\section*{Two sites, two orbitals, two electrons}

\subsection*{Premises and conventions}

I take two sites $i=1,2$, each with two degenerate real orbitals $m=a,b$, and put two electrons on the pair. The orbital level is my zero of energy. Hopping conserves orbital and spin and has the same real amplitude $t\neq0$ for both orbitals:
\begin{equation}
H_t=-t\sum_{m\sigma}\left(c^\dagger_{1m\sigma}c_{2m\sigma}+c^\dagger_{2m\sigma}c_{1m\sigma}\right).
\label{hop}
\end{equation}
On each site the electrons interact through the Kanamori Hamiltonian. With the site index suppressed,
\begin{align}
H_K={}&U\sum_m n_{m\uparrow}n_{m\downarrow}+U'\sum_{\sigma\sigma'}n_{a\sigma}n_{b\sigma'}
+J\sum_{\sigma\sigma'}c^\dagger_{a\sigma}c^\dagger_{b\sigma'}c_{a\sigma'}c_{b\sigma}\nonumber\\
&+J\left(c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}c_{b\downarrow}c_{b\uparrow}+\text{h.c.}\right),
\qquad U'=U-2J.
\label{kan}
\end{align}
I assume $J>0$ and $U>3J$. The full Hamiltonian is $H=H_t+H_K(1)+H_K(2)$. There is no interaction between the sites and no spin-orbit coupling.

My aim is the low-energy spectrum of the states with one electron per site, and the spin-orbital operator that generates it to order $t^2$.

\subsection*{Step 1: two electrons on one site}

The virtual states of superexchange have both electrons on one site, so I first diagonalise $H_K$ there.

For parallel spins, the $U'$ term gives $U'$. In the exchange term the part $\sigma=\sigma'=\uparrow$ acts, and moving the annihilators through gives
\begin{equation}
c_{a\uparrow}c_{b\uparrow}\,c^\dagger_{a\uparrow}c^\dagger_{b\uparrow}|0\rangle=-|0\rangle .
\end{equation}
The state $c^\dagger_{a\uparrow}c^\dagger_{b\uparrow}|0\rangle$ therefore has energy $U'-J$. The same holds with both spins down.

For opposite spins in different orbitals, the same sign appears, but the exchange term also swaps the spins:
\begin{equation}
H_K\,c^\dagger_{a\uparrow}c^\dagger_{b\downarrow}|0\rangle
=U'c^\dagger_{a\uparrow}c^\dagger_{b\downarrow}|0\rangle
-J\,c^\dagger_{a\downarrow}c^\dagger_{b\uparrow}|0\rangle ,
\end{equation}
together with its partner under $\uparrow\leftrightarrow\downarrow$. The sum of the two states completes the spin triplet at $U'-J$. The difference is a spin singlet at $U'+J$.

For two electrons in one orbital, the pair-hopping term turns $c^\dagger_{b\uparrow}c^\dagger_{b\downarrow}|0\rangle$ into $+J\,c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}|0\rangle$ and vice versa. The sum and difference of the two pair states have energies $U+J$ and $U-J$.

Inserting $U'=U-2J$, I obtain all six local states:
\begin{equation}
\begin{array}{lll}
\text{spin triplet, different orbitals} & U-3J & (\text{three states})\\
\text{spin singlet, different orbitals} & U-J & (\text{one state})\\
\text{spin singlet, } (aa-bb)/\sqrt2 & U-J & (\text{one state})\\
\text{spin singlet, } (aa+bb)/\sqrt2 & U+J & (\text{one state})
\end{array}
\label{local}
\end{equation}

\subsection*{Step 2: what hopping does to a bond state}

I combine orbital and spin into one label $\alpha=(m,\sigma)$ with four values. A general state with one electron per site is
\begin{equation}
|\psi\rangle=\sum_{\alpha\beta}\psi_{\alpha\beta}\,c^\dagger_{1\alpha}c^\dagger_{2\beta}|0\rangle,
\qquad \sum_{\alpha\beta}|\psi_{\alpha\beta}|^2=1 .
\end{equation}
These states span 16 dimensions. Every term of $H_K$ annihilates two electrons on the same site, so $H_K|\psi\rangle=0$ on both sites.

The operator $c^\dagger_{1\gamma}c_{2\gamma}$ replaces $c^\dagger_{2\gamma}$ by $c^\dagger_{1\gamma}$ in place, without a sign, and the reverse hop acts likewise. Hence
\begin{equation}
H_t|\psi\rangle=-t\sum_{\alpha\beta}\psi_{\alpha\beta}
\left(c^\dagger_{1\alpha}c^\dagger_{1\beta}+c^\dagger_{2\alpha}c^\dagger_{2\beta}\right)|0\rangle .
\label{act}
\end{equation}
The products of creation operators are antisymmetric in $\alpha\beta$. If $\psi_{\alpha\beta}=\psi_{\beta\alpha}$, the sum vanishes. A symmetric state is therefore an eigenstate of the full $H$ with energy zero, to all orders in $t$. There are $4\cdot5/2=10$ of them.

For the $4\cdot3/2=6$ antisymmetric states I define normalised doubly occupied partners,
\begin{equation}
|\psi;i\rangle=\frac1{\sqrt2}\sum_{\alpha\beta}\psi_{\alpha\beta}\,c^\dagger_{i\alpha}c^\dagger_{i\beta}|0\rangle,
\qquad
|\psi;\pm\rangle=\frac{|\psi;1\rangle\pm|\psi;2\rangle}{\sqrt2}.
\label{partner}
\end{equation}
The norm is one because the two contractions in the overlap contribute equally for antisymmetric $\psi$. Equation \eqref{act} becomes
\begin{equation}
H_t|\psi\rangle=-\sqrt2\,t\left(|\psi;1\rangle+|\psi;2\rangle\right)=-2t\,|\psi;+\rangle .
\end{equation}
In the other direction, either electron of $|\psi;i\rangle$ can hop. The two resulting terms are equal after one anticommutation and a relabelling, so $H_t|\psi;i\rangle=-\sqrt2\,t|\psi\rangle$ for both $i$. It follows that
\begin{equation}
H_t|\psi;+\rangle=-2t|\psi\rangle,\qquad H_t|\psi;-\rangle=0 .
\end{equation}

\subsection*{Step 3: spin and orbital symmetry}

I factorise $\psi_{\alpha\beta}=\phi_{mm'}\chi_{\sigma\sigma'}$. Each factor is a triplet (symmetric) or a singlet (antisymmetric) under exchange of its two indices. The orbital basis is
\begin{equation}
\phi_0=\frac{ab-ba}{\sqrt2},\quad
\phi_1=\frac{ab+ba}{\sqrt2},\quad
\phi_2=\frac{aa-bb}{\sqrt2},\quad
\phi_3=\frac{aa+bb}{\sqrt2}.
\label{phi}
\end{equation}
The ten symmetric states are the nine triplet-triplet products and the one singlet-singlet product. The six antisymmetric states are the spin triplet with $\phi_0$ and the spin singlet with $\phi_1$, $\phi_2$ or $\phi_3$.

Inserting these products into \eqref{partner} reproduces the local eigenstates of Step 1. For example, $\phi_0$ with $\chi=\uparrow\uparrow$ gives $c^\dagger_{ia\uparrow}c^\dagger_{ib\uparrow}|0\rangle$. The spin singlet with $\phi_1$ gives the different-orbital singlet, and with $\phi_2$ and $\phi_3$ it gives the difference and sum of the pair states. The local energies are thus
\begin{equation}
E_D=U-3J\ (\phi_0),\qquad U-J\ (\phi_1,\phi_2),\qquad U+J\ (\phi_3).
\end{equation}

\subsection*{Step 4: the spectrum}

Each antisymmetric state now couples to one doubly occupied state. In the basis $(|\psi\rangle,|\psi;+\rangle)$,
\begin{equation}
H=\begin{pmatrix}0&-2t\\-2t&E_D\end{pmatrix},\qquad
E_\pm=\frac{E_D\pm\sqrt{E_D^2+16t^2}}2 .
\label{exact}
\end{equation}
The state $|\psi;-\rangle$ stays at $E_D$. The count closes: $10+6\cdot3=28$, the number of ways to place two electrons in eight spin-orbitals.

For $4|t|<E_D$ I can expand the lower root in powers of $t$:
\begin{equation}
E_-=-\frac{4t^2}{E_D}+\frac{16t^4}{E_D^3}+O(t^6).
\label{series}
\end{equation}
To order $t^2$ the 16 states with one electron per site therefore have the energies
\begin{equation}
\boxed{
\begin{array}{lll}
S=1,\ \phi_0: & -4t^2/(U-3J) & (\text{three states})\\
S=0,\ \phi_1,\phi_2: & -4t^2/(U-J) & (\text{two states})\\
S=0,\ \phi_3: & -4t^2/(U+J) & (\text{one state})\\
\text{symmetric:} & 0 & (\text{ten states})
\end{array}}
\label{result}
\end{equation}

The order of the levels does not depend on the expansion. From \eqref{exact},
\begin{equation}
\frac{dE_-}{dE_D}=\frac12\left(1-\frac{E_D}{\sqrt{E_D^2+16t^2}}\right)>0,
\end{equation}
so the smallest $E_D$ gives the lowest energy. All $E_-$ are negative, and the remaining levels are zero or positive. For $J>0$ and $U>3J$ the ground state is thus the spin triplet with the orbital singlet. At $J=0$ all six antisymmetric states are degenerate, so it is Hund's coupling that selects the triplet. To order $t^2$ the gap to the lowest spin singlets is
\begin{equation}
\Delta=\frac{4t^2}{U-3J}-\frac{4t^2}{U-J}=\frac{8t^2J}{(U-3J)(U-J)} .
\label{gap}
\end{equation}

\subsection*{Step 5: the spin-orbital operator}

I introduce an orbital pseudospin $\mathbf T_i=\boldsymbol\tau_i/2$, with Pauli matrices acting on $(a,b)$, next to the spin $\mathbf S_i$ in units of $\hbar$. For two spins one half, $\mathbf S_1\cdot\mathbf S_2$ is $1/4$ in the triplet and $-3/4$ in the singlet. The spin projectors are
\begin{equation}
P_{S=1}=\tfrac34+\mathbf S_1\cdot\mathbf S_2,\qquad
P_{S=0}=\tfrac14-\mathbf S_1\cdot\mathbf S_2 .
\end{equation}
The orbital states \eqref{phi} are eigenstates of all three products $\tau^\mu_1\tau^\mu_2$. For $\mu=x,y,z$ the eigenvalues are
\begin{equation}
\phi_0:(-,-,-),\quad \phi_1:(+,+,-),\quad \phi_2:(-,+,+),\quad \phi_3:(+,-,+).
\end{equation}
From these signs I read off
\begin{align}
P_{\phi_0}&=\tfrac14-\mathbf T_1\cdot\mathbf T_2,\qquad
P_{\phi_1}+P_{\phi_2}=\tfrac12+2T^y_1T^y_2,\nonumber\\
P_{\phi_3}&=\tfrac14+T^x_1T^x_2-T^y_1T^y_2+T^z_1T^z_2 .
\end{align}
Weighting the projectors with the energies \eqref{result} gives
\begin{align}
H_{\rm eff}={}&-\frac{4t^2}{U-3J}\left(\tfrac34+\mathbf S_1\cdot\mathbf S_2\right)\left(\tfrac14-\mathbf T_1\cdot\mathbf T_2\right)\nonumber\\
&-4t^2\left(\tfrac14-\mathbf S_1\cdot\mathbf S_2\right)
\left[\frac{P_{\phi_1}+P_{\phi_2}}{U-J}+\frac{P_{\phi_3}}{U+J}\right].
\label{heff}
\end{align}

\subsection*{Step 6: complementarity}

I now fix one degree of freedom and read off the coupling of the other.

With the spins in the triplet, the second line of \eqref{heff} vanishes and
\begin{equation}
H_{\rm eff}\to-\frac{4t^2}{U-3J}\left(\tfrac14-\mathbf T_1\cdot\mathbf T_2\right).
\end{equation}
The orbital coupling is antiferromagnetic. With the spins in the singlet, the first line vanishes, and the energy is lowered in the orbital triplet alone. A symmetric spin part thus goes with an antisymmetric orbital part, and the reverse.

I can also fix the orbitals in a product state and take the expectation value of $H_{\rm eff}$ over it. For the same orbital on both sites, $aa$, the weights of $\phi_2$ and $\phi_3$ are each one half, so
\begin{equation}
\langle H_{\rm eff}\rangle_{aa}=-\frac{4t^2U}{U^2-J^2}\left(\tfrac14-\mathbf S_1\cdot\mathbf S_2\right).
\label{aa}
\end{equation}
The spin coupling is antiferromagnetic. For different orbitals, $ab$, the weights of $\phi_0$ and $\phi_1$ are each one half, and the part containing the spins is
\begin{equation}
\langle H_{\rm eff}\rangle_{ab}=-\frac{4t^2J}{(U-3J)(U-J)}\,\mathbf S_1\cdot\mathbf S_2+\text{const}.
\label{ab}
\end{equation}
This coupling is ferromagnetic and proportional to $J$ at small $J$.

In the ground state of $H_{\rm eff}$ the orbitals are in $\phi_0$, not in a fixed product $ab$. There $\langle T^\mu_1T^\mu_2\rangle=-1/4$ for each axis $\mu$, while $\langle\mathbf T_i\rangle=0$ on each site. The orbitals alternate in the sense of this correlation: if one site is found in $a$, the other is in $b$.

\subsection*{Numerical illustration: a Ti$^{3+}$ pair in a memory oxide}

I apply the result to a model pair of neighbouring Ti$^{3+}$ sites in a titanium-oxide memory layer. Each site carries one $d$ electron, and I assume that it occupies two degenerate orbitals with equal diagonal hopping. The assumed parameters are $U=4$ eV, $J=0.6$ eV and $t=0.15$ eV. They satisfy $U>3J$ and $4t<U-3J$, so both \eqref{exact} and \eqref{series} apply. The energies below are those of this model.

\begin{center}
\begin{tabular}{lccc}
State & $E_D$ (eV) & $-4t^2/E_D$ (meV) & $E_-$ from \eqref{exact} (meV)\\
\hline
$S=1$, $\phi_0$ & $2.20$ & $-40.9$ & $-40.2$\\
$S=0$, $\phi_1,\phi_2$ & $3.40$ & $-26.5$ & $-26.3$\\
$S=0$, $\phi_3$ & $4.60$ & $-19.6$ & $-19.5$
\end{tabular}
\end{center}

The spin triplet with the orbital singlet lies lowest. Equation \eqref{gap} puts the first spin singlets $14.4$ meV above it, and the roots \eqref{exact} give $13.9$ meV.

The three levels $E_-$ start from a common value at $J=0$ and separate as Hund's coupling grows, with the spin triplet falling fastest. They are the roots \eqref{exact}, plotted against $J$ at fixed $U=4$ eV and $t=0.15$ eV, together with the triplet energy to order $t^2$. The second-order curve lies below the exact triplet level, and the difference grows as $U-3J$ shrinks.

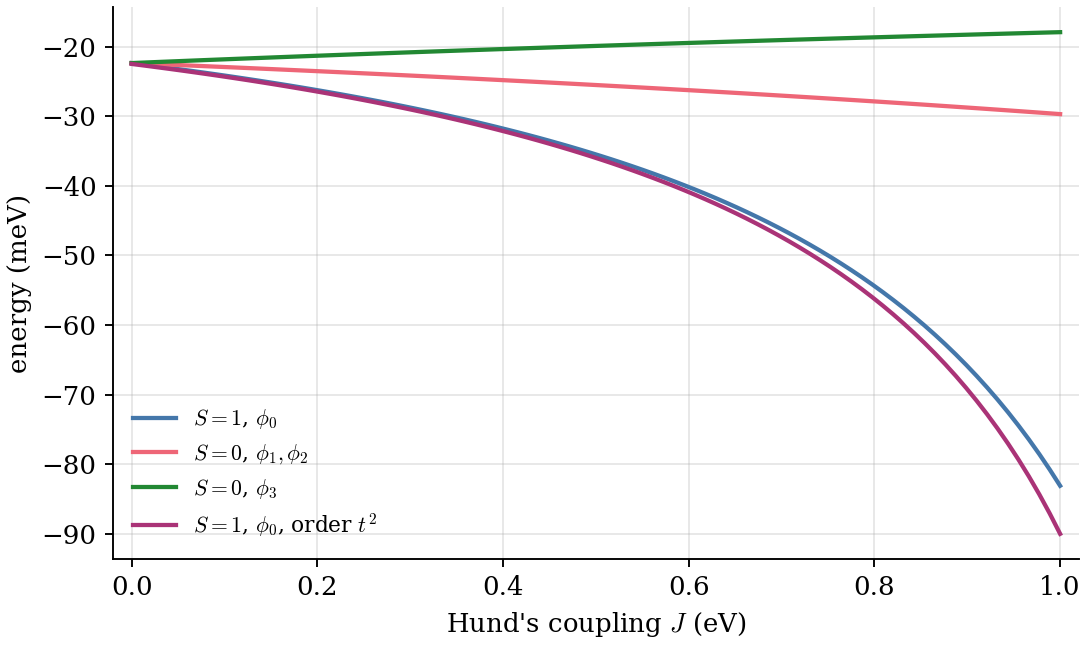

